\section{Gas-switching contrast in a well-mixed chamber}

A time-multiplexed silicon etch feeds the chamber with SF$_6$ for one half-cycle and with C$_4$F$_8$ for the next. The SF$_6$ fraction of the feed jumps between 0 and 1. The chamber still holds gas from earlier half-cycles, so the SF$_6$ fraction $x$ inside it swings less. For two equal half-cycles of total period $T$, at constant total flow and pressure, the swing in the periodic state is
\begin{equation}
\Delta = x_{\max}-x_{\min} = \tanh\frac{T}{4\tau},
\label{eq:result}
\end{equation}
where $\tau$ is the residence time of the gas. This page derives the formula twice. Route 1 balances the flows into and out of the chamber. Route 2 sorts the molecules in the chamber by the time they have spent there.

\subsection{The chamber and its residence time}

All fractions on this page are mole fractions, that is, shares of the number of molecules. The feed delivers $F$ molecules per second, whichever gas is on. The chamber holds $N$ molecules, and the residence time is
\begin{equation}
\tau = \frac{N}{F},
\label{eq:taudef}
\end{equation}
the time in which the feed delivers as many molecules as the chamber holds.

Our example is a chamber for 300~mm wafers with a volume $V$ of 60~litres, a pressure $p$ of 10~Pa and a total flow of 1000~sccm. One sccm is the number of molecules in one cubic centimetre of ideal gas at the standard state, delivered each minute. We take the standard state as $T_0 =$ 273.15~K and $p_0 =$ 101325~Pa. Let $Q_0$ be the flow expressed as standard volume per unit time, and let $T_g$ be the gas temperature in the chamber. The ideal gas law gives
\begin{equation}
F=\frac{p_0Q_0}{k_BT_0},\qquad
N=\frac{pV}{k_BT_g},\qquad
\tau=\frac{pV}{p_0Q_0}\,\frac{T_0}{T_g}.
\label{eq:taunum}
\end{equation}
With an assumed gas temperature of 300~K, the residence time is 0.323~s.

Both routes use the abbreviation
\begin{equation}
q=e^{-T/(2\tau)},\qquad 0<q<1 .
\label{eq:q}
\end{equation}

\subsection{Route 1: balance the flows}

\paragraph{Step 1: the balance equation.}
The total number of molecules is constant, so the pump removes $F$ molecules per second, as many as the feed delivers. The gas is well mixed and the pump takes both species alike. The removed gas therefore has the composition of the chamber, and SF$_6$ leaves at the rate $Fx$. It enters at the rate $Fx_{\mathrm{in}}$, where $x_{\mathrm{in}}$ is 1 or 0. The chamber contains $Nx$ molecules of SF$_6$, hence
\begin{equation}
N\frac{dx}{dt}=Fx_{\mathrm{in}}-Fx
\quad\Longrightarrow\quad
\tau\frac{dx}{dt}=x_{\mathrm{in}}-x .
\label{eq:balance}
\end{equation}

\paragraph{Step 2: the SF$_6$ half-cycle.}
Let this half-cycle start at $t=0$ with the fraction $x_a$. With $x_{\mathrm{in}}=1$, equation~(\ref{eq:balance}) says that the distance $1-x$ decays exponentially:
\begin{equation}
x(t)=1-(1-x_a)e^{-t/\tau}.
\label{eq:rise}
\end{equation}
At the end, $t=T/2$, the fraction is
\begin{equation}
x_b=1-(1-x_a)q .
\label{eq:xb}
\end{equation}

\paragraph{Step 3: the C$_4$F$_8$ half-cycle.}
Now $x_{\mathrm{in}}=0$, and $x$ itself decays exponentially from $x_b$. After another time $T/2$ it has reached
\begin{equation}
x_c=q\,x_b=q(1-q)+q^2x_a .
\label{eq:map}
\end{equation}
This equation maps the fraction at the start of one cycle to the fraction at the start of the next.

\paragraph{Step 4: the periodic state.}
The state repeats when $x_c=x_a$. Call this common value $x_*$. Then
\begin{equation}
x_*(1-q^2)=q(1-q)
\quad\Longrightarrow\quad
x_*=\frac{q}{1+q}.
\label{eq:fixed}
\end{equation}
Subtracting $x_*=q(1-q)+q^2x_*$ from equation~(\ref{eq:map}) gives
\begin{equation}
x_c-x_*=q^2(x_a-x_*).
\label{eq:converge}
\end{equation}
Each cycle multiplies the deviation from the periodic state by $q^2=e^{-T/\tau}$, which is less than 1. Every starting composition therefore leads to the same periodic state. For an assumed period of 0.5~s, the factor per cycle is 0.213.

\paragraph{Step 5: the peak and the trough.}
In the periodic state $x$ lies between 0 and 1. By equation~(\ref{eq:balance}) it rises throughout the SF$_6$ half-cycle and falls throughout the C$_4$F$_8$ half-cycle. The trough is thus the value at the switch to SF$_6$, and the peak is the value at the switch to C$_4$F$_8$:
\begin{equation}
x_{\min}=\frac{q}{1+q},\qquad
x_{\max}=1-\left(1-\frac{q}{1+q}\right)q=\frac{1}{1+q}.
\label{eq:extremes}
\end{equation}
Their difference is $(1-q)/(1+q)$. Multiply numerator and denominator by $q^{-1/2}=e^{T/(4\tau)}$:
\begin{equation}
\Delta=\frac{1-q}{1+q}
=\frac{e^{T/(4\tau)}-e^{-T/(4\tau)}}{e^{T/(4\tau)}+e^{-T/(4\tau)}}
=\tanh\frac{T}{4\tau}.
\label{eq:end1}
\end{equation}

\subsection{Route 2: sort the molecules by age}

This route starts afresh from single molecules and uses neither the balance equation nor its solution. The age $s$ of a molecule is the time since it entered the chamber.

\paragraph{Step 1: the age distribution.}
Let every molecule in the chamber have the probability $ds/\tau$ of leaving during the next short time $ds$, whatever its species and age. The probability $S(s)$ of still being in the chamber at age $s$ then obeys
\begin{equation}
S(s+ds)=S(s)\left(1-\frac{ds}{\tau}\right),\qquad S(0)=1
\quad\Longrightarrow\quad S(s)=e^{-s/\tau}.
\label{eq:survival}
\end{equation}
The feed delivered $F\,ds$ molecules in an interval $ds$ at a time $s$ ago. On average $F e^{-s/\tau}ds$ of them remain. Summing over all ages gives the mean total number
\begin{equation}
N=\int_0^\infty F e^{-s/\tau}\,ds=F\tau ,
\label{eq:total}
\end{equation}
so the $\tau$ in the escape probability is the residence time of equation~(\ref{eq:taudef}). The share of molecules with ages between $s_1$ and $s_2$ is
\begin{equation}
\frac{1}{\tau}\int_{s_1}^{s_2}e^{-s/\tau}\,ds=e^{-s_1/\tau}-e^{-s_2/\tau}.
\label{eq:share}
\end{equation}

\paragraph{Step 2: when the extremes occur.}
Consider the chamber at a time $u$ after a switch to SF$_6$, within the same half-cycle. Molecules younger than $u$ are all SF$_6$, and their share is $1-e^{-u/\tau}$. The older ones have the share $e^{-u/\tau}$. Both species escape alike, so the older molecules keep the SF$_6$ fraction $x_0$ which the chamber had at the switch. Together,
\begin{equation}
x(u)=1-e^{-u/\tau}+x_0e^{-u/\tau}=1-(1-x_0)e^{-u/\tau}.
\label{eq:wave}
\end{equation}
Some C$_4$F$_8$ from earlier half-cycles remains at the switch, so $x_0<1$ and $x(u)$ rises until the next switch. Exchanging the names of the two gases turns this argument into the one for the C$_4$F$_8$ half-cycle, where the C$_4$F$_8$ fraction rises and $x$ falls. The peak of $x$ therefore occurs at the end of the SF$_6$ half-cycle, and the trough at the end of the other.

\paragraph{Step 3: age bands at the peak.}
Look at the chamber at the end of an SF$_6$ half-cycle, and divide the ages into bands of width $T/2$. Band $k=0,1,2,\dots$ contains the ages from $kT/2$ to $(k+1)T/2$. By equation~(\ref{eq:share}) its share is
\begin{equation}
w_k=q^k-q^{k+1}=(1-q)q^k .
\label{eq:band}
\end{equation}
Each band entered during one half-cycle. Bands with even $k$ are SF$_6$, and bands with odd $k$ are C$_4$F$_8$.

\paragraph{Step 4: the swing as an alternating sum.}
The two half-cycles are equally long. At the trough the bands therefore have the same shares, with the gases exchanged. The SF$_6$ fraction at the trough equals the C$_4$F$_8$ fraction at the peak. The swing is thus the share of the even bands minus that of the odd bands:
\begin{equation}
\Delta=\sum_{k=0}^{\infty}(-1)^k w_k
=(1-q)\sum_{k=0}^{\infty}(-q)^k
=\frac{1-q}{1+q}.
\label{eq:alternating}
\end{equation}
The geometric series converges because $0<q<1$. Put $z=T/(4\tau)$, so that $q=e^{-2z}$, and multiply numerator and denominator by $e^{z}$:
\begin{equation}
\Delta=\frac{1-e^{-2z}}{1+e^{-2z}}=\frac{e^{z}-e^{-z}}{e^{z}+e^{-z}}=\tanh z=\tanh\frac{T}{4\tau}.
\label{eq:end2}
\end{equation}

For the period of 0.5~s, the four youngest bands have the shares 0.538, 0.249, 0.115 and 0.0530. Their alternating sum is 0.352, and the full series gives 0.368. The older bands supply the difference, $q^4\Delta$.

\subsection{What each route assumes}

\paragraph{Shared premises.}
\begin{itemize}
\item The feed rate $F$ is constant, and the feed switches abruptly between the two pure gases.
\item The half-cycles have equal length.
\item The numbers of SF$_6$ and C$_4$F$_8$ molecules change by inflow and outflow alone. Reactions in the plasma and at the walls are left out of the model.
\item The pump removes both species alike.
\end{itemize}

\paragraph{Route 1.}
This route assumes a constant total number $N$. Constant pressure, volume and gas temperature provide it through the ideal gas law. It also assumes that the composition is uniform, so that the outflow has the fraction $x$ at every instant. It treats $x$ as a continuous function of time. It needs no assumption about the starting composition, because equation~(\ref{eq:converge}) proves convergence.

\paragraph{Route 2.}
This route assumes an escape probability per unit time that is the same for all molecules and does not depend on age. The constant mean total number is then a result, equation~(\ref{eq:total}). The fraction $x$ is a ratio of mean numbers. The route also assumes that the cycle has been repeated throughout the past. After $n$ full cycles, the molecules that entered before the first cycle have the share $e^{-nT/\tau}$, so the composition differs from the periodic one by at most this amount.

\paragraph{How the premises are related.}
Under the premise of Route 2, the $Nx$ molecules of SF$_6$ leave at the mean rate $Nx/\tau=Fx$. This is the outflow that Route 1 takes from uniform mixing. The microscopic premise thus implies the balance for mean numbers.

\paragraph{Where equal half-cycles enter.}
Let SF$_6$ flow for a time $T_1$ and C$_4$F$_8$ for a time $T_2$, and write $q_1=e^{-T_1/\tau}$ and $q_2=e^{-T_2/\tau}$. Steps 2 and 3 of Route 1 become $x_{\max}=1-(1-x_{\min})q_1$ and $x_{\min}=q_2x_{\max}$. Eliminating $x_{\min}$ gives $x_{\max}=(1-q_1)/(1-q_1q_2)$, and
\begin{equation}
\Delta=(1-q_2)x_{\max}=\frac{(1-q_1)(1-q_2)}{1-q_1q_2}.
\label{eq:unequal}
\end{equation}
For $q_1=q_2=q$ the right-hand side is $(1-q)^2/(1-q^2)=(1-q)/(1+q)$, as before.

\paragraph{Where pure feeds enter.}
Let the SF$_6$ fraction of the feed alternate between $f_1$ and $f_2$, with $f_1>f_2$. Write $x=f_2+(f_1-f_2)X$. Substitution in equation~(\ref{eq:balance}) shows that $X$ obeys the balance for pure gases, so the swing of $x$ is $(f_1-f_2)\tanh[T/(4\tau)]$.

\subsection{Using the result}

The table evaluates equations~(\ref{eq:extremes}) and~(\ref{eq:end1}) for the example chamber and four assumed periods.

\begin{center}
\begin{tabular}{ccccc}
$T$ (s) & $T/(4\tau)$ & $x_{\min}$ & $x_{\max}$ & $\Delta$ \\
\hline
0.5 & 0.386 & 0.316 & 0.684 & 0.368 \\
1.0 & 0.773 & 0.176 & 0.824 & 0.649 \\
2.0 & 1.546 & 0.043 & 0.957 & 0.913 \\
4.0 & 3.091 & 0.002 & 0.998 & 0.996 \\
\end{tabular}
\end{center}

\paragraph{Choosing a period.}
Solving equation~(\ref{eq:result}) for the period gives
\begin{equation}
T=4\tau\,\mathrm{artanh}\,\Delta .
\label{eq:period}
\end{equation}
A required swing of 0.9 needs a period of 1.91~s in the example chamber. Longer periods give a larger swing, because $\tanh$ increases with its argument.

\paragraph{Changing the flow or the pressure.}
By equation~(\ref{eq:taunum}), $\tau$ is proportional to $p/Q_0$ at fixed volume and gas temperature. To reach the swing of 0.9 with a period of 1~s at unchanged pressure, the flow must be 1905~sccm. Doubling the pressure at the original flow doubles $\tau$. For a period of 2~s, this lowers the swing from 0.913 to 0.649.

\paragraph{When the majority gas changes.}
Insert $x_0=q/(1+q)$ in equation~(\ref{eq:wave}) and set $x(u)=1/2$. The SF$_6$ fraction passes one half at the time
\begin{equation}
u_{1/2}=\tau\ln\frac{2}{1+q}
\label{eq:half}
\end{equation}
after the switch to SF$_6$. For a period of 2~s this is 0.210~s. By the exchange of the gases, the same delay follows the switch to C$_4$F$_8$.

\paragraph{Short and long periods.}
For $T/\tau\to\infty$ the swing tends to 1, the swing of the feed. For $T/\tau\to0$ it tends to zero as
\begin{equation}
\Delta\to\frac{T}{4\tau}.
\label{eq:short}
\end{equation}
The balance explains the factor 4. Equation~(\ref{eq:extremes}) gives $x_{\min}+x_{\max}=1$, so a vanishing swing leaves $x$ close to $1/2$. The slope during the SF$_6$ half-cycle is then close to $1/(2\tau)$, and it acts for a time $T/2$. The product of the two is $T/(4\tau)$.

The full swing $\tanh[T/(4\tau)]$ is compared in the figure with its short-period limit $T/(4\tau)$, for the example chamber with $\tau$ fixed at 0.323~s. The two curves start together, but at a period of 1~s the limit already gives 0.773 where the full result is 0.649. For longer periods the straight line crosses the swing of the feed, while the full result levels off below it.

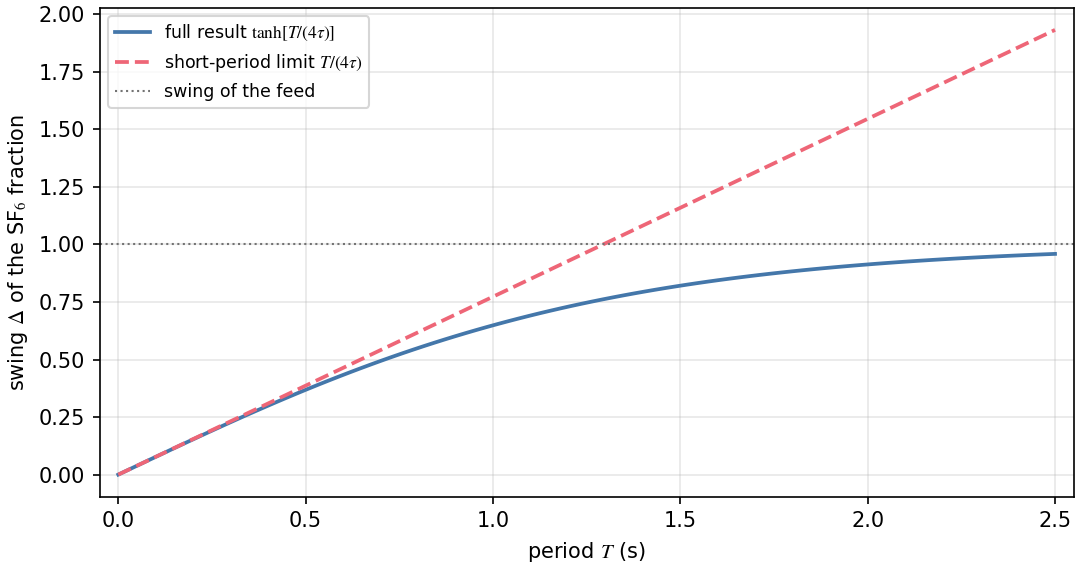

